# The grey-tone dose law for a bleaching resist

Dear colleague,

To shape a microlens in a single exposure, you need the dose that clears the resist to each chosen depth. The five problems below derive this dose for a resist that becomes more transparent as it is exposed, and then apply it to a lens.

**Conventions and premises.** Depth $z$ runs downward from the resist surface at $z=0$. $I(z,t)$ is the irradiance, and $M(z,t)$ is the concentration of photoactive compound divided by its initial value, so $M(z,0)=1$. The local dose is

$$D(z,t)=\int_0^t I(z,t')\,dt' ,$$

and $E=D(0,t)>0$ is the surface dose. Light enters at normal incidence. The interfaces are matched: neither the top nor the bottom of the film reflects, so $E$ is also the incident dose. Each vertical column of resist exchanges neither light nor photoactive compound with its neighbours. The Dill parameters are $A>0$ (bleachable absorption, referred to natural logarithms), $B=0$ (no permanent absorption) and $C>0$ (bleaching rate per unit dose):

$$\frac{\partial I}{\partial z}=-A\,M\,I,\qquad \frac{\partial M}{\partial t}=-C\,I\,M .$$

## Problem 1. Eliminate time

*Show that the local dose at the end of the exposure obeys an equation in $z$ alone.*

**Solution.** At fixed depth, the second Dill equation integrates to

$$M=e^{-CD}.$$

Differentiate the definition of $D$ with respect to $z$ and insert the first Dill equation:

$$\frac{\partial D}{\partial z}=-A\int_0^t M I\,dt' .$$

The second equation gives $MI=-(1/C)\,\partial M/\partial t'$, so the integral equals $(1-M)/C$. Hence

$$\frac{\partial D}{\partial z}=-\frac{A}{C}\left(1-e^{-CD}\right).$$

Time has dropped out. The final dose profile depends on the surface dose $E$, but not on how the irradiance was distributed over the exposure. Within this model you may therefore write a pixel in one pass or in several, provided the doses add up to the same $E$.

## Problem 2. Find the dose at every depth

*Solve the equation of Problem 1 with $D=E$ at $z=0$.*

**Solution.** Separate the variables and multiply numerator and denominator by $e^{CD}$:

$$\frac{dD}{1-e^{-CD}}=\frac{e^{CD}\,dD}{e^{CD}-1}=-\frac{A}{C}\,dz .$$

The left side is the differential of $(1/C)\ln(e^{CD}-1)$. Integration from the surface to depth $z$ gives

$$e^{CD(z)}-1=\left(e^{CE}-1\right)e^{-Az}.$$

The quantity $e^{CD}-1$ thus decays exponentially with depth, with the coefficient $A$ of the unexposed resist. Solving for the dose,

$$D(z)=\frac1C\ln\!\left[1+\left(e^{CE}-1\right)e^{-Az}\right].$$

This decreases steadily with $z$.

## Problem 3. Invert for the surface dose

*The developer removes resist wherever $D\ge D_c$ and leaves the rest. Which surface dose clears the resist to depth $z$?*

**Solution.** Because $D$ decreases with depth, all resist above the point where $D=D_c$ has received more than the threshold. The removed region therefore reaches up to the surface without a gap. Setting $D(z)=D_c$ in the result of Problem 2 gives $e^{CE}-1=(e^{CD_c}-1)e^{Az}$, and so

$$\boxed{E(z)=\frac1C\ln\!\left[1+\left(e^{CD_c}-1\right)e^{Az}\right]}$$

The inverse gives the depth cleared by a dose $E\ge D_c$:

$$z(E)=\frac1A\ln\frac{e^{CE}-1}{e^{CD_c}-1}.$$

Two limits check the law. At $z=0$ it gives $E=D_c$. For $C\to0$ at fixed $D_c$, expanding the exponential and then the logarithm gives $E\to D_ce^{Az}$, the Beer–Lambert dose for a resist with constant absorption coefficient $A$.

## Problem 4. Compare with constant absorption, and find the tolerance

*Show that bleaching lowers the dose needed at every $z>0$. Then find the depth error caused by a small dose error.*

**Solution.** Differentiating the dose law gives

$$\frac{dE}{dz}=\frac{A}{C}\left(1-e^{-CE}\right).$$

For $x>0$, $1-e^{-x}=\int_0^x e^{-s}\,ds<x$. With $x=CE$ this yields $dE/dz<AE$, or $d(\ln E)/dz<A$. Since $E(0)=D_c$, integration gives

$$E(z)<D_ce^{Az}\qquad(z>0).$$

To first order, a dose error $\delta E$ shifts the cleared depth by

$$\delta z=\frac{C}{A\left(1-e^{-CE}\right)}\,\delta E
=\frac1A\,\frac{CE}{1-e^{-CE}}\,\frac{\delta E}{E}.$$

The two forms answer different questions:

- **Fixed dose step.** The first prefactor falls as $E$ rises. A fixed step $\delta E$ therefore produces its largest depth step where the dose is smallest.
- **Fixed relative error.** With constant absorption, $z=(1/A)\ln(E/D_c)$ and the shift is $(1/A)\,\delta E/E$. The factor $CE/(1-e^{-CE})$ exceeds 1, so bleaching makes the depth more sensitive to a relative dose error.

## Problem 5. Write a microlens

*A maskless writer at 365 nm exposes a model diazonaphthoquinone resist of thickness 6 µm. The lens is to be a spherical cap with radius of curvature $R_s=$ 25 µm and aperture radius 10 µm, its apex at the original resist surface. Find the dose map, the cost of ignoring bleaching, and the dose tolerance at the rim.*

**Solution.** The resist parameters are assumed: $A=$ 0.8 µm⁻¹, $C=$ 0.0015 m²/J and $D_c=$ 500 J/m². (For conversion, 10 J/m² equals 1 mJ/cm².) All results below belong to this model.

**Dose map.** At distance $r$ from the axis, the resist must be removed to the depth

$$z(r)=R_s-\sqrt{R_s^2-r^2}.$$

At the rim this is 2.09 µm, so $Az=$ 1.67. With $CD_c=$ 0.750, the bracket in the dose law is 6.93. Its logarithm divided by $C$ is the rim dose, 1291 J/m². The other radii follow in the same way. The last column shows the constant-absorption dose $D_ce^{Az}$ for comparison.

| $r$ (µm) | $z$ (µm) | $E(z)$ (J/m²) | $D_ce^{Az}$ (J/m²) |
|---:|---:|---:|---:|
| 0 | 0 | 500 | 500 |
| 2.50 | 0.125 | 536.1 | 552.7 |
| 5 | 0.505 | 655.5 | 749.0 |
| 7.50 | 1.15 | 891.1 | 1256 |
| 10 | 2.09 | 1291 | 2655 |

The third column is the one to load into the writer.

**Cost of ignoring bleaching.** Suppose you loaded the last column instead. The rim would receive 2.06 times the required dose. Inserting that dose into $z(E)$ from Problem 3 gives a cleared depth of 4.82 µm instead of 2.09 µm. The rim would be cut too deep by 2.73 µm, although the cut would still end inside the film.

Surface dose $E$ is plotted on a logarithmic scale against the depth $z$ to be cleared, with and without bleaching, for $A=$ 0.8 µm⁻¹, $C=$ 0.0015 m²/J and $D_c=$ 500 J/m². Both curves start at $D_c$, but the one with bleaching rises less steeply and falls ever further below the constant-absorption line. Follow the horizontal line at 2655 J/m² from one curve to the other: it meets the constant-absorption line at the intended rim depth of 2.09 µm and the bleaching curve only at 4.82 µm.

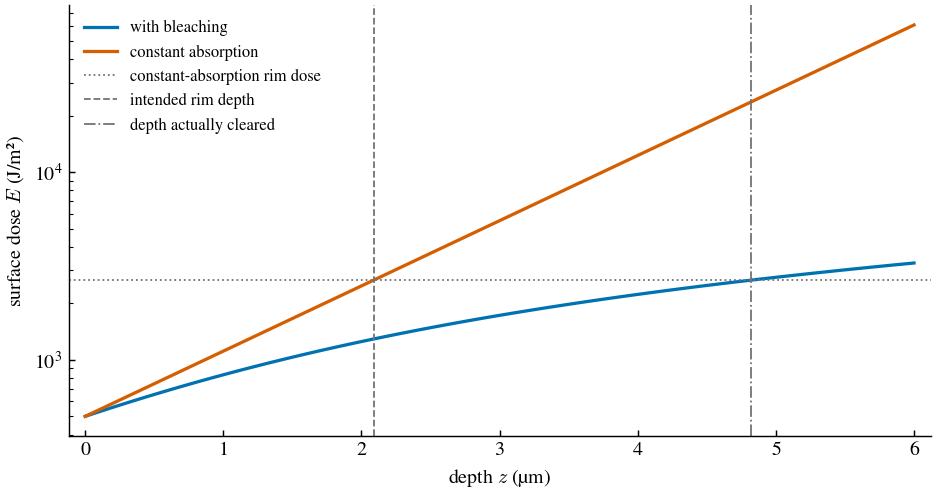

**Tolerance.** A dose error of 1 % at the rim shifts the depth there by 28.3 nm, according to Problem 4. With constant absorption the same relative error would shift it by 12.5 nm.

**Grey levels.** Let the writer divide the range from zero to the rim dose into 255 equal steps. One step is then 5.06 J/m². To first order it changes the depth by 18.0 nm at the apex and by 11.1 nm at the rim. The apex therefore sets the coarsest height step of this lens. If you need a smoother apex, reduce the dose step there first.